Appendix A. Self-adjointness in the a posteriori error bound for variational dynamics

A.1 Premises and the bound

Let H be a self-adjoint, time-independent Hamiltonian on a Hilbert space of finite dimension, and let ψ(t) solve iħ dψ/dt = Hψ with ‖ψ(0)‖ = 1. The inner product is linear in its second argument. An approximation u(t) is confined to a smooth manifold of vectors. The tangent space of this manifold at u is taken to be a complex linear subspace that contains u, and P is the orthogonal projector onto it; in general P depends on u. The Dirac–Frenkel principle requires iħ du/dt − Hu to be orthogonal to the tangent space, which gives iħ du/dt = PHu. The symbol ⟨A⟩ stands for ⟨u|A|u⟩, without division by the norm of u.

For u(0) = ψ(0) the a posteriori bound reads

‖u(t) − ψ(t)‖ ≤ ∫₀ᵗ ε(τ) dτ,   (A1)

ħ²ε² = ‖(1 − P)Hu‖² = ⟨H²⟩ − ħ²‖du/dt‖².   (A2)

Its right-hand side is computed from u, without knowledge of ψ. Both equations follow below as a special case.

The assumption to be dropped is the self-adjointness of the generator. Any operator on the space can be written as

K = H − iħΓ/2,   (A3)

with H and Γ self-adjoint. We take Γ to be independent of time; it has the dimension of a rate, and its positive eigenvalues describe loss. From here on the two equations of motion are

iħ dψ/dt = Kψ,   iħ du/dt = PKu,   (A4)

and all other premises are kept.

A.2 Where self-adjointness enters

Let v(t) be any continuously differentiable curve with v(0) = ψ(0). Define its defect δ and its error e by

δ = dv/dt + (i/ħ)Kv,   e = v − ψ.

Subtracting the equation for ψ gives de/dt = −(i/ħ)Ke + δ, with e(0) = 0. Since ⟨e|H|e⟩ is real, H drops out of the derivative of the squared norm:

d‖e‖²/dt = −⟨e|Γ|e⟩ + 2 Re⟨e|δ⟩.   (A5)

The first use of the assumption is to remove the term ⟨e|Γ|e⟩. For Γ = 0 an error, once made, is carried along with constant norm, and the defects of different instants enter the bound with equal weight.

The second use lies in the size of the defect. For the variational curve v = u, equation (A4) gives δ = (i/ħ)(1 − P)Ku, and we define ε = ‖δ‖. The vectors PKu = iħ du/dt and (1 − P)Ku are orthogonal and add up to Ku. The theorem of Pythagoras therefore gives

ħ²ε² = ‖(1 − P)Ku‖² = ⟨K†K⟩ − ħ²‖du/dt‖².   (A6)

This step holds for any K. Self-adjointness is needed to replace K†K by H², which turns (A6) into (A2).

The third use concerns the normalisation. Because u lies in its own tangent space, Pu = u, and so ⟨u|PKu⟩ = ⟨K⟩. It follows that

d‖u‖²/dt = −⟨Γ⟩.   (A7)

For Γ = 0 the norm stays equal to one, and ⟨H²⟩ in (A2) is an expectation value in a normalised state. For Γ ≠ 0 the norm can change, and the brackets in (A6) have to be formed with u as it stands.

A.3 The bound without the assumption

Let γ be the smallest eigenvalue of Γ, of either sign. Then ⟨e|Γ|e⟩ ≥ γ‖e‖², and the Cauchy–Schwarz inequality turns (A5) into

d‖e‖²/dt ≤ −γ‖e‖² + 2‖e‖ ‖δ‖.

For f = exp(γt/2)‖e‖ this says that d(f²)/dt ≤ 2f exp(γt/2)‖δ‖. To avoid dividing by f where it vanishes, take a constant ν > 0 and consider √(f² + ν²). Its derivative is at most exp(γt/2)‖δ‖, because f ≤ √(f² + ν²). Integrating from zero and letting ν tend to zero gives

‖v(t) − ψ(t)‖ ≤ ∫₀ᵗ exp[−γ(t − τ)/2] ‖δ(τ)‖ dτ.   (A8)

For the variational solution this becomes

‖u(t) − ψ(t)‖ ≤ B(t),   B(t) = ∫₀ᵗ exp[−γ(t − τ)/2] ε(τ) dτ.   (A9)

Multiplying out K†K = (H + iħΓ/2)(H − iħΓ/2) in (A6) gives the local rate

ħ²ε² = ⟨H²⟩ − ħ²‖du/dt‖² + (iħ/2)⟨[Γ, H]⟩ + (ħ²/4)⟨Γ²⟩.   (A10)

The commutator term is real, since i[Γ, H] is self-adjoint. For Γ = 0, equations (A9) and (A10) reduce to (A1) and (A2), which proves the original result.

The two halves of that result thus depend on the assumption in different ways. If Γ has no negative eigenvalue, the weight in (A9) is at most one, and the inequality (A1) survives, provided ε is taken from (A10). The identity (A2) acquires two further terms even in that case.

A two-state example shows that (A1) can fail when γ is negative. Let H have zero diagonal elements and the off-diagonal elements ħg, with g > 0, and let Γ be γ times the identity. Take as the manifold the multiples of the first basis vector, which is also the initial state. Then

u = exp(−γt/2) (1, 0),   ψ = exp(−γt/2) (cos gt, −i sin gt),

and ε = g exp(−γt/2). At short times the error is

‖u − ψ‖ = 2 exp(−γt/2) sin(gt/2) = gt(1 − γt/2) + O(t³).

The weighted bound (A9) equals gt exp(−γt/2) and agrees with the error through second order in t. The unweighted integral in (A1) equals gt(1 − γt/4) + O(t³). For γ < 0 it lies below the error at short times, so the weight cannot be omitted.

A.4 The first correction

Now let the manifold be a fixed linear subspace, so that P is constant; this is the case of a truncated basis. Replace Γ by σΓ with σ ≥ 0, expand in σ, and set σ = 1 at the end. The subscripts 0 and 1 denote the orders of this expansion. The smallest eigenvalue becomes σγ, and the variational equation is

du/dt = −(i/ħ)PHPu − (σ/2)PΓPu.

Its solution in zeroth order is u₀(t) = exp(−iPHPt/ħ)u(0). Variation of constants gives the first order,

u₁(t) = −(1/2) ∫₀ᵗ exp[−iPHP(t − τ)/ħ] PΓu₀(τ) dτ.   (A11)

The residual r = (1 − P)Ku/ħ, whose norm is ε, has the terms

r₀ = (1 − P)Hu₀/ħ,   r₁ = (1 − P)(Hu₁/ħ − iΓu₀/2).   (A12)

Where r₀ ≠ 0, the derivative of ‖r‖ with respect to σ at σ = 0 is Re⟨r₀|r₁⟩/‖r₀‖. Suppose that the zeros of r₀ are isolated instants. By the triangle inequality the difference quotients of ‖r‖ are bounded on a finite time interval, so dominated convergence allows (A9) to be differentiated under the integral. With B₀ = ∫₀ᵗ ‖r₀‖ dτ, the first correction to the bound is

B₁(t) = ∫₀ᵗ [Re⟨r₀|r₁⟩/‖r₀‖ − (γ/2)(t − τ)‖r₀‖] dτ.   (A13)

It has three sources. The term with u₁ in r₁ is the change of the trajectory inside the subspace. The term with (1 − P)Γu₀ is the coupling that Γ itself makes between the retained and the discarded states. The term with γ is the damping, or amplification, of errors made earlier.

A.5 A model transmon with loss

Consider a transmon whose aluminium junction is represented by a Josephson energy E_J and whose total capacitance is represented by a charging energy E_C. At zero offset charge the circuit Hamiltonian is 4E_C q² − E_J cos φ, where φ is the phase across the junction, q counts Cooper pairs, and [φ, q] = i. Introduce ladder operators for the quadratic part by φ = (2E_C/E_J)^(1/4) (a + a†), and write n = a†a, with eigenvectors |0⟩, |1⟩, and so on.

The model is defined by the following premises. The cosine is expanded through fourth order, and the quartic term −(E_C/12)(a + a†)⁴ is replaced by its diagonal part,

−(E_C/12)(6n² + 6n + 3) = −(E_C/2)n(n − 1) − E_C n − E_C/4.

A drive linear in a and a†, of constant amplitude, is switched on at t = 0 in resonance with the transition from |0⟩ to |1⟩. It is treated in the rotating-wave approximation, in the frame that rotates at the drive frequency. The lowest N levels are kept, with N ≥ 4. With the constant dropped and a suitable phase of the drive,

H/ħ = −(α/2)n(n − 1) + (Ω/2)(a + a†),   α = E_C/ħ.   (A14)

Here α > 0 is the magnitude of the anharmonicity and Ω > 0 is the Rabi frequency. The Josephson energy has disappeared together with the transition frequency and needs no value.

Energy relaxation is described by a Lindblad equation with the single jump operator √κ a, where κ = 1/T₁ and T₁ is the lifetime of |1⟩. That equation can be written as

dρ/dt = −(i/ħ)(Kρ − ρK†) + κ aρa†,   Γ = κn.   (A15)

The part of ρ in which no jump has occurred is |ψ⟩⟨ψ|, with ψ evolving under K, and ‖ψ‖² is the probability that no quantum has been lost. All errors below refer to this unnormalised vector. The initial state is |0⟩.

The two-level truncation is the variational approximation with P = |0⟩⟨0| + |1⟩⟨1|. Define

θ = Ωt/2,   η = κ/Ω,

and assume η < 1. With u = x|0⟩ − iy|1⟩, the projected equation (A4) becomes

dx/dθ = −y,   dy/dθ = x − ηy,   x(0) = 1, y(0) = 0.   (A16)

Its solution is real. With w = √(1 − η²/4) it is

x = exp(−ηθ/2) [cos wθ + (η/2w) sin wθ],
y = exp(−ηθ/2) (sin wθ)/w,   (A17)

where η/2w means η/(2w). The sole matrix element of K that leads out of the subspace is ⟨2|K|1⟩ = ħΩ/√2. Hence

r = −i(Ω/√2) y |2⟩,   ε = Ω|y|/√2.   (A18)

A.6 The correction for the two-level truncation

Two of the three sources in (A13) vanish in this model. The smallest eigenvalue of κn belongs to the ground state and is γ = 0, so the weight is one. The operator n commutes with P, so (1 − P)Γu₀ = 0. The change of the trajectory remains.

Without loss, x₀ = cos θ and y₀ = sin θ. The diagonal elements of the projected propagator between θ′ and θ are cos(θ − θ′), and Γu₀ = −iκ sin θ′ |1⟩. The |1⟩ component of (A11) therefore gives

y₁ = −η ∫ cos(θ − θ′) sin θ′ dθ′ = −(ηθ/2) sin θ,

with the integral running from 0 to θ. For 0 ≤ θ ≤ π the integrand of (A13) is Ωy₁/√2, and dt = 2 dθ/Ω. The bound and its first correction are

B₀ = √2 (1 − cos θ),   B₁ = −(η/√2)(sin θ − θ cos θ).   (A19)

The function sin θ − θ cos θ starts at zero and has the derivative θ sin θ, which is non-negative on this interval. The correction thus lowers the bound: loss reduces the amplitude of |1⟩, through which the drive reaches the discarded levels.

The model also permits a check to all orders in η. For 0 ≤ wθ ≤ π the amplitude y is non-negative and equals −dx/dθ, so that (A9) integrates to

B = √2 (1 − x).   (A20)

The expansion of (A17) is x = cos θ + (η/2)(sin θ − θ cos θ) + O(η²), which reproduces (A19). A π pulse has the duration T = π/Ω and ends at θ = π/2. Carrying the expansion one order further at this point gives

B(T) = √2 [1 − η/2 + πη²/16 + O(η³)].   (A21)

The first correction is therefore

B₁(T) = −η/√2,   B₁/B₀ = −η/2 = −T/(2πT₁),   (A22)

and the second-order term is smaller in magnitude than the first by the factor πη/8. Over the same pulse, (A7) gives the loss of norm 1 − ‖u‖² = κT/2 to first order.

If ε is computed from (A10), its commutator term is needed to obtain (A22); the term with Γ² is of second order in η. Suppose that the trajectory (A17) is inserted into the last expression of (A2), as if the generator were self-adjoint, and call the result ħ²ε_H². From (A14) and (A16),

⟨H²⟩ = (ħΩ/2)² (x² + 3y²),
‖du/dt‖² = (Ω/2)² [y² + (x − ηy)²],

and so

ε_H² = (Ω²/2)(y² + ηxy − η²y²/2).   (A23)

For 0 < θ ≤ π/2 this gives ε_H − ε = (ηΩ/(2√2)) cos θ to first order. The time integral of that difference is (η/√2) sin θ. Added to (A19), it produces the apparent correction (η/√2) θ cos θ. This has the wrong sign during the pulse and vanishes at its end, where the spurious term cancels the true correction. For a longer pulse, (A23) becomes negative when x < 0 and 0 < y < η|x|, which happens just before wθ = π. There the last expression of (A2) is not the square of any norm.

A.7 The correction to a bound that contains the anharmonicity

The bound (A20) does not depend on α, because the residual (A18) contains the coupling to |2⟩ but not the energy of that level. Its lossless value for a π pulse is √2, the distance between two orthogonal unit vectors. A bound that decreases with growing α follows from (A8), which holds for any trial curve. Choose

v = x|0⟩ − iy|1⟩ − iλy|2⟩,   λ = Ω/(√2 α).

This curve is built from the variational solution, starts at |0⟩, and lies at the distance λ|y| from u. The value of λ makes the energy −ħα of level |2⟩ cancel the residual (A18) in the defect. Using (A14) to (A16), the terms left over are

δ = (λΩ/2) [√2 y|1⟩ − i(x + ηy)|2⟩ + √3 y|3⟩].   (A24)

The triangle inequality and (A8) with γ = 0 then give ‖u(T) − ψ(T)‖ ≤ C, where

C = λ [y(π/2) + ∫ √(5y² + (x + ηy)²) dθ].   (A25)

Here and in the rest of this section the integrals run from 0 to π/2. To first order in η,

y = (1 − ηθ/2) sin θ,
x + ηy = (1 − ηθ/2) cos θ + (3η/2) sin θ.

With S = √(1 + 4 sin²θ), the square root in (A25) becomes

(1 − ηθ/2) S + (3η/2) (sin θ cos θ)/S.

Since dS/dθ = 4 (sin θ cos θ)/S, the last fraction integrates to (√5 − 1)/4. The lossless bound and its first correction are therefore

C₀ = λ(1 + J₀),   C₁ = −λη [π/4 + J₁/2 − 3(√5 − 1)/8].   (A26)

The two constants are J₀ = ∫ S dθ = 2.635 and J₁ = ∫ θS dθ = 2.374. The square bracket equals 1.509, so this correction is negative too, with C₁/C₀ = −0.415 η. Like (A22), this ratio is independent of the anharmonicity and of N.

A.8 Size of the correction

Take the assumed model parameters E_C/h = 250 MHz, T = 20 ns and T₁ = 50 µs, and an assumed ladder of N = 6 levels. The numbers that follow belong to this model and are not properties of aluminium or of a particular junction. The Rabi frequency is Ω/2π = 25 MHz, and the dimensionless parameters are

Ω/α = 0.100,   λ = 0.0707,   η = T/(πT₁) = 1.27 × 10⁻⁴.

The loss of norm during the pulse is κT/2 = 2.00 × 10⁻⁴.

The table gives the two bounds at the end of the π pulse, with their first corrections from (A22) and (A26). Its last row gives the error itself. This is found by applying the matrix exponential exp(−iKT/ħ) to |0⟩ in the six-level space and subtracting the result from u(T), once with loss and once without.

Quantity | Without loss | Change due to loss | Relative change divided by η
Bound B | 1.41 | −9.00 × 10⁻⁵ | −0.500
Bound C | 0.257 | −1.36 × 10⁻⁵ | −0.415
Error ‖u − ψ‖ | 0.117 | −1.38 × 10⁻⁵ | −0.932

Loss lowers all three quantities, and the error stays below both bounds. The relative correction to B has the magnitude 6.37 × 10⁻⁵, and the second-order term in (A21) is a fraction 5.00 × 10⁻⁵ of the first. Without loss, B exceeds the error by a factor of 12.1 and C exceeds it by a factor of 2.20. The gap between B₀ and the error is 1.4 × 10⁴ times the magnitude of B₁. For these parameters the excess of the bound over the error is thus already present for the self-adjoint generator, and the correction for loss is less than a thousandth of it.

By (A22), the relative correction grows in proportion to T/T₁. At the same pulse length it reaches 1 per cent when the lifetime is shortened to T₁ = 318 ns. At that lifetime the expression (A20), which contains all orders in η, gives a reduction of the bound by 0.992 per cent.

The full bounds (A20) and (A25) are compared in the figure with their first-order forms and with the error itself, each divided by its lossless value, as T₁ is varied at fixed T = 20 ns, E_C/h = 250 MHz and N = 6. The first corrections describe both bounds well for T₁ ≫ T, but overstate the reduction once T₁ is comparable to T or shorter. The error falls by a larger fraction than either bound, so loss increases the factor by which the bounds exceed it.

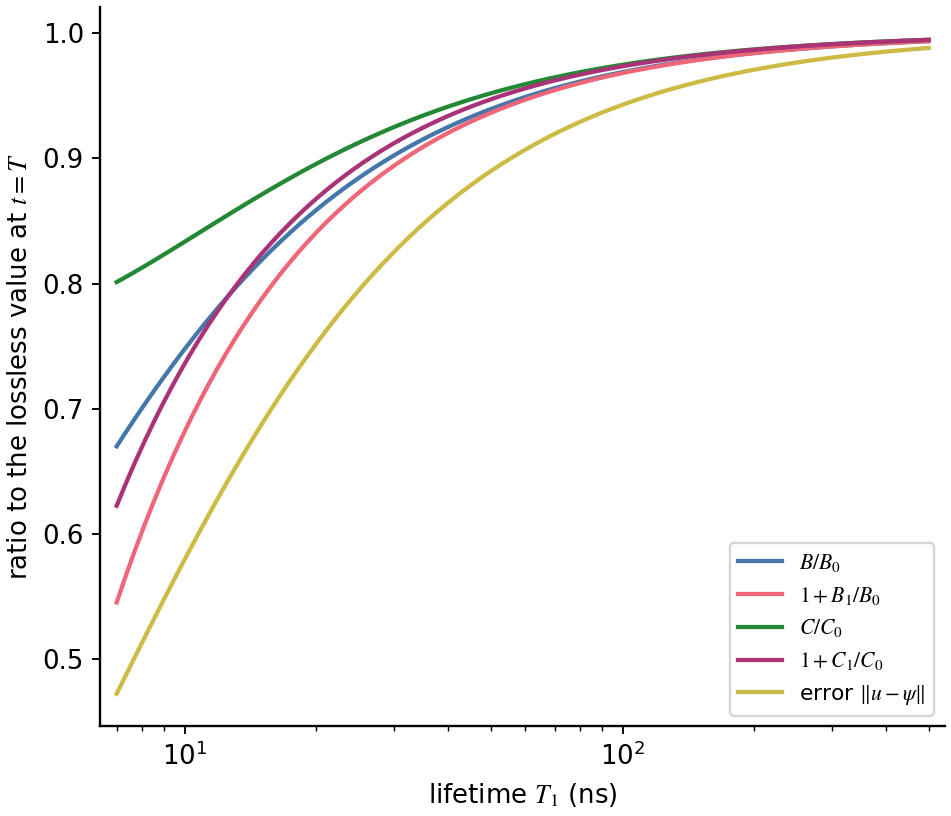

